SOLUTION KEY: RAY SURFACE AND WAVE-NORMAL SURFACE OF A TRANSPARENT CRYSTAL

QUESTION

A plane-parallel wafer is cut obliquely from a transparent biaxial oxide. Light enters it, and each point of the entrance face sends out a Huygens wavelet.

(a) Show from the field equations that the group velocity equals the energy velocity S/w, that it is normal to the wave-vector surface, and that v_phase = v_ray cos ρ. Derive the ray equation and the directions of the ray axes.
(b) Derive the same results from the dispersion relation and Huygens' envelope.
(c) State what each route assumes.
(d) Carry out the Huygens construction for normal incidence on a model wafer.

CONVENTIONS

The crystal is lossless, non-magnetic and homogeneous. Its relative permittivity ε is a real symmetric tensor that does not depend on frequency in the band used. In its principal axes x, y, z it has the values ε_i = n_i², with n_x < n_y < n_z. The principal velocities are v_i = c/n_i.

Plane waves vary as exp[i(k·r − ωt)]. The unit wave normal is s = k/|k|, and the unit ray direction t points along the time-averaged Poynting vector S. The angle between s and t is ρ. The time-averaged energy density is w, and v_ray = |S|/w. The refractive index is n = c/v_phase, and the ray index is n_r = c/v_ray. Two dimensionless vectors carry the argument:

m = ck/ω = n s,
u = S/(wc) = t/n_r.

The end points of m form the wave-vector surface in units of ω/c. The end points of u form the ray surface in units of c. The squares of their lengths are written m² and u². The scaled displacement is D = εE, so the displacement in SI units is ε0 D. Sums Σ run over x, y, z.

An optic axis is a direction s in which the two phase velocities coincide. A ray axis is a direction t in which the two ray velocities coincide. The angles V and V_ray of these axes are measured from z.

RESULT TO BE PROVED

The exchange D ↔ E, s ↔ t, ε ↔ ε⁻¹, n ↔ 1/n_r turns the wave-normal equation into the ray equation

Σ t_i²/(1/v_ray² − 1/v_i²) = 0,

and the axes obey tan V_ray = (n_x/n_z) tan V.

(a) FIRST DERIVATION: FIELD ALGEBRA

Step 1. Group velocity and energy velocity.

Maxwell's equations for a plane wave are

k × E = ωμ0 H,
k × H = −ωε0 D.

Take a wave whose frequency is a simple root at the given k. Its amplitudes E and H can then be chosen real. Change k by δk; the frequency and the fields change by δω, δE and δH:

δk × E + k × δE = δω μ0 H + ωμ0 δH,
δk × H + k × δH = −δω ε0 εE − ωε0 εδE.

Multiply the first line by H and the second by −E, and add. The terms with δk give 2δk·(E × H). The remaining terms on the left follow from the unperturbed equations:

H·(k × δE) = −δE·(k × H) = ωε0 D·δE,
−E·(k × δH) = δH·(k × E) = ωμ0 H·δH.

On the right stand the same two terms, because E·εδE = D·δE for symmetric ε. They cancel, and

2δk·(E × H) = δω (ε0 E·D + μ0 H²).

The time averages are S = ½ E × H and w = ¼(ε0 E·D + μ0 H²). Therefore

δω = δk·S/w.

Since δk is arbitrary, the group velocity is ∂ω/∂k = S/w. On the wave-vector surface ω is fixed, so δω = 0 and every tangential δk is perpendicular to S/w. The ray is normal to the surface.

Step 2. Phase velocity and ray velocity.

Multiply the first Maxwell equation by H and the second by −E:

k·(E × H) = ωμ0 H² = ωε0 E·D.

The electric and magnetic energies are equal, so w = ½ε0 E·D and k·S/w = ω. Division by |k| gives s·S/w = ω/|k|, which is

v_phase = v_ray cos ρ.

In the dimensionless vectors this reads u·m = 1, or n_r = n cos ρ.

Step 3. The dual pair of field equations.

In terms of m, Maxwell's equations are m × E = cμ0 H and m × H = −cε0 D. Eliminating H, with c²ε0μ0 = 1, gives

D = −m × (m × E) = m²E − m(m·E). (1)

Now take vector products with u. Since u is parallel to E × H, it is perpendicular to both E and H. With u·m = 1,

u × (m × E) = m(u·E) − E(u·m) = −E,
u × (m × H) = m(u·H) − H(u·m) = −H.

Inserting the Maxwell equations gives E = −cμ0 u × H and H = cε0 u × D. Eliminating H,

E = −u × (u × D) = u²D − u(u·D). (2)

Equation (2) is equation (1) with E and D exchanged and m replaced by u. The material law D = εE becomes E = ε⁻¹D under the same exchange. Since m = n s and u = t/n_r, the full rule is

D ↔ E, s ↔ t, ε ↔ ε⁻¹, n ↔ 1/n_r.

Any relation that follows from (1) and the material law therefore has a partner for rays.

Step 4. The ray equation.

Put D_i = ε_i E_i into (2):

(1 − ε_i u²) E_i = −u_i (u·D).

Suppose first that u·D is not zero. Then no factor 1 − ε_i u² with u_i ≠ 0 vanishes. Solve for E_i, multiply by u_i and sum. For components with u_i = 0 the product u_i E_i is zero. Because u·E = 0,

Σ u_i²/(1 − ε_i u²) = 0.

With u_i = t_i/n_r this is

Σ t_i²/(n_r² − ε_i) = 0. (3)

Inserting n_r² = c²/v_ray² and ε_i = c²/v_i² gives the ray equation stated above.

If u·D = 0, then (1 − ε_i u²)E_i = 0 for each i. Since the ε_i differ, E lies along one principal axis, say j, with n_r² = ε_j and t_j = 0. Equation (3) multiplied by its three denominators is still satisfied: the term with t_j vanishes, and the two others contain the factor n_r² − ε_j. In such special directions the ray equation is read in this form without denominators.

The exchange applied to (3) gives the wave-normal equation

Σ s_i²/(1/n² − 1/ε_i) = 0. (4)

Step 5. The axes.

Multiply (2) by n_r². The result says that n_r²E is the part of εE perpendicular to t. The two values of n_r² are thus the eigenvalues of ε restricted to the plane perpendicular to t. They coincide, with a common value λ, when

E·εE = λE² for every E in that plane.

This plane meets the plane x = 0 in a line. On that line E·εE/E² lies between ε_y and ε_z. It also meets the plane z = 0 in a line, where the quotient lies between ε_x and ε_y. Hence λ = ε_y, and all E in the plane obey

(ε_z − ε_y)E_z² = (ε_y − ε_x)E_x².

This condition describes two planes through the y axis. Their normals lie in the xz plane, at angles ±V_ray to z, with

tan² V_ray = (ε_y − ε_x)/(ε_z − ε_y). (5)

The exchange ε_i → 1/ε_i gives the optic axes:

tan² V = (1/ε_x − 1/ε_y)/(1/ε_y − 1/ε_z) = (ε_z/ε_x)(ε_y − ε_x)/(ε_z − ε_y). (6)

Dividing (5) by (6) and taking the positive root,

tan V_ray = (n_x/n_z) tan V.

This completes the first derivation.

(b) SECOND DERIVATION: DISPERSION RELATION AND HUYGENS' ENVELOPE

Step 1. The wave-vector surface.

The wave equation for a plane wave is M E = 0, where M has the elements

M_ij = (m² − ε_i)δ_ij − m_i m_j.

A wave exists if det M = 0. The determinant of a diagonal matrix minus the product m_i m_j is

det M = (m² − ε_x)(m² − ε_y)(m² − ε_z)[1 − Σ m_i²/(m² − ε_i)].

First take directions in which all three components of s differ from zero. If m² were equal to one ε_i, the determinant would reduce to a single non-zero product, so m² differs from each ε_i. The surface is therefore F(m) = 0, with

F(m) = Σ m_i²/(m² − ε_i) − 1. (7)

Step 2. The envelope and the group velocity.

Let a disturbance start from the origin at time zero. Each plane front has reached m·r = ct at time t. Huygens' wavelet is the envelope of these planes as m runs over the surface (7). Write a point of it as r = ctu. The envelope conditions are

m·u = 1 and u·δm = 0 for every tangential δm. (8)

The group velocity meets the same conditions. It is normal to a surface of constant ω in k space. Since ε does not depend on frequency, ω is proportional to |k| along each direction, so k·∂ω/∂k = ω. Thus u in (8) is the group velocity divided by c. With ρ as the angle between u and m, the first condition gives v_phase = v_group cos ρ.

Varying m·u = 1 and using u·δm = 0 gives m·δu = 0. The normal to the wavelet at u is therefore the wave normal, just as the normal to the wave-vector surface at m is the ray direction.

Step 3. Energy travels with the envelope.

Form a packet from wave vectors within a small distance κ of k0, where the root is simple. Expand ω(k) to first order about k0. To leading order in κ the fields are those of the plane wave k0 multiplied by a slowly varying amplitude A(r − v_g t), where v_g is the group velocity at k0. The cycle-averaged energy density and flux are |A|²w and |A|²S, with w and S taken for the plane wave of unit amplitude.

Poynting's theorem without losses demands

w ∂|A|²/∂t + S·∇|A|² = 0.

Since |A|² depends on r − v_g t, its time derivative is −v_g·∇|A|². Hence

(S − w v_g)·∇|A|² = 0.

A packet bounded in all directions has gradients in all directions, so v_g = S/w in the limit κ → 0. The velocity found in Step 2 is therefore the ray velocity, and u has the meaning given under the conventions.

Step 4. The equation of the wavelet.

Define G = Σ m_i²/(m² − ε_i)². Differentiating (7),

∂F/∂m_j = 2m_j[1/(m² − ε_j) − G].

Multiplying by m_j, summing and using F = 0 gives m·∇F = 2(1 − m²G). By the Cauchy–Schwarz inequality, F = 0 implies m²G ≥ 1. Equality would require all three m² − ε_i to be equal, which distinct ε_i exclude. So m²G > 1, and (8) fixes

u_j = m_j[G − 1/(m² − ε_j)]/(m²G − 1).

Square and sum, again with F = 0. The numerator is m²G² − 2G + G = G(m²G − 1), so

u² = G/(m²G − 1),
m²u² − 1 = 1/(m²G − 1).

Using both relations in the formula for u_j,

u_j = m_j[u² − (m²u² − 1)/(m² − ε_j)] = m_j(1 − ε_j u²)/(m² − ε_j).

Since m_j is not zero, u_j can vanish only if ε_j u² = 1. The quotient u_j/(1 − ε_j u²) is then read as its limit m_j/(m² − ε_j). With this reading,

u_j/(1 − ε_j u²) = m_j/(m² − ε_j). (9)

Multiply (9) by u_j and sum, inserting the first formula for u_j on the right:

Σ u_j²/(1 − ε_j u²) = [G Σ m_j²/(m² − ε_j) − G]/(m²G − 1) = 0.

With u = t/n_r this is Σ t_i²/(n_r² − ε_i) = 0, the ray equation. Cleared of denominators, it extends by continuity to the principal planes wherever the root is simple.

Step 5. The exchange.

Subtract Σ m_i²/m² = 1 from Σ m_i²/(m² − ε_i) = 1. This leaves Σ ε_i m_i²/(m² − ε_i) = 0, or

Σ s_i²/(1/n² − 1/ε_i) = 0.

The replacement s → t, n → 1/n_r, ε_i → 1/ε_i turns it into the ray equation. The fields follow the same rule. The solution of M E = 0 is E_j ∝ m_j/(m² − ε_j). By (9), D_j = ε_j E_j ∝ u_j/(u² − 1/ε_j), which is the formula for E with m → u and ε_j → 1/ε_j. So D takes the place of E.

Step 6. The axes from plane sections.

If all t_i differ from zero, the left side of the ray equation, as a function of n_r², falls from +∞ to −∞ between neighbouring ε_i. It has one root between ε_x and ε_y and another between ε_y and ε_z, so the two ray velocities differ. A ray axis must lie in a principal plane.

For t_x = 0 one root is ε_x and the other lies between ε_y and ε_z. For t_z = 0 one root is ε_z and the other lies between ε_x and ε_y. Neither plane holds a ray axis. For t_y = 0 the ray surface consists of a circle and an ellipse:

u² = 1/ε_y,
ε_z u_x² + ε_x u_z² = 1. (10)

They meet at the angle V_ray from z where ε_z sin² V_ray + ε_x cos² V_ray = ε_y. This gives

tan² V_ray = (ε_y − ε_x)/(ε_z − ε_y).

The wave-normal equation has the same form in 1/n² and 1/ε_i, so the same argument places the optic axes in the xz plane. There det M factorises into

m² = ε_y,
m_x²/ε_z + m_z²/ε_x = 1. (11)

The curves meet where sin² V/ε_z + cos² V/ε_x = 1/ε_y, hence

tan² V = (ε_z/ε_x)(ε_y − ε_x)/(ε_z − ε_y).

The quotient again gives tan V_ray = (n_x/n_z) tan V. This completes the second derivation.

(c) WHAT EACH ROUTE ASSUMES

Both routes assume a homogeneous, lossless, non-magnetic crystal with a real symmetric ε independent of frequency, and three distinct principal values. Both take the group velocity at a simple root of the dispersion relation.

The first route uses Maxwell's equations for a single plane wave and its first-order change with k. The symmetry of ε removes the changes of the fields. Frequency independence enters through w: the electric energy density is ¼ε0 E·D, and no derivative of ε appears. The dual equation (2) needs u·E = u·H = 0 and u·m = 1. The axes need the restriction of a symmetric tensor to a plane.

The second route uses the determinant of the wave equation, the envelope of plane fronts, and Poynting's theorem for a packet that is narrow in k. Frequency independence enters through the proportionality of ω and |k|, which gives m·u = 1. The ray equation is first obtained for wave normals outside the principal planes and is then extended by continuity.

(d) HUYGENS CONSTRUCTION FOR A MODEL WAFER

The model oxide has the assumed principal indices n_x = 1.7, n_y = 1.8 and n_z = 2.0. Formulas (5) and (6) give

V_ray = 34.2°,
V = 38.6°.

The ray axes lie closer to z than the optic axes, as n_x < n_z requires.

The velocity in units of c is plotted against the angle from z in the xz plane, taken along t for rays and along s for phase fronts, with n_x = 1.7, n_y = 1.8 and n_z = 2.0. For the wave polarised in the xz plane, the ray velocity falls to the constant level of the y-polarised wave at V_ray, whereas the phase velocity reaches that level only at the larger angle V.

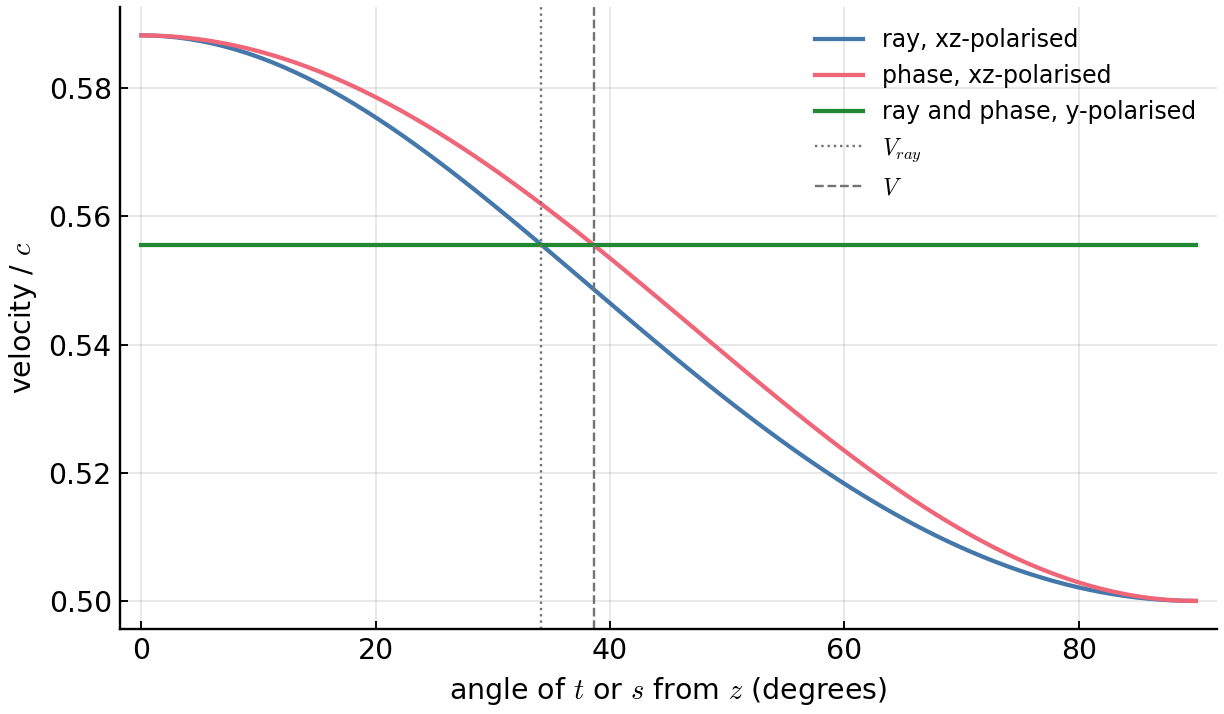

The wafer is 0.5 mm thick. Its surface normal lies in the xz plane at θ = 50° from z, and light arrives along this normal. All points of the entrance face then emit their wavelets in phase. The common tangent plane of the wavelets is parallel to the face, so s is the surface normal. Since θ is larger than V, the root is simple.

For the wave polarised along y, the section of the wavelet is a circle, and the ray follows the surface normal. For the wave polarised in the xz plane, (11) gives

1/n² = sin² θ/ε_z + cos² θ/ε_x, n = 1.858.

The normal to the ellipse (11) has components proportional to m_x/ε_z and m_z/ε_x. The ray therefore makes an angle θ_ray with z, where

tan θ_ray = (ε_x/ε_z) tan θ, θ_ray = 40.7°.

The angle between ray and wave normal is ρ = θ − θ_ray = 9.27°, with the ray tilted towards z. From the ellipse (10),

v_ray/c = 1/√(ε_z sin² θ_ray + ε_x cos² θ_ray) = 0.5453.

The phase velocity is v_phase/c = 1/n = 0.5382, which equals (v_ray/c) cos ρ.

At the exit face the two rays are separated by

Δ = d tan ρ = 0.0816 mm.

Both waves leave the parallel exit face along its normal, so this separation is preserved outside the model wafer.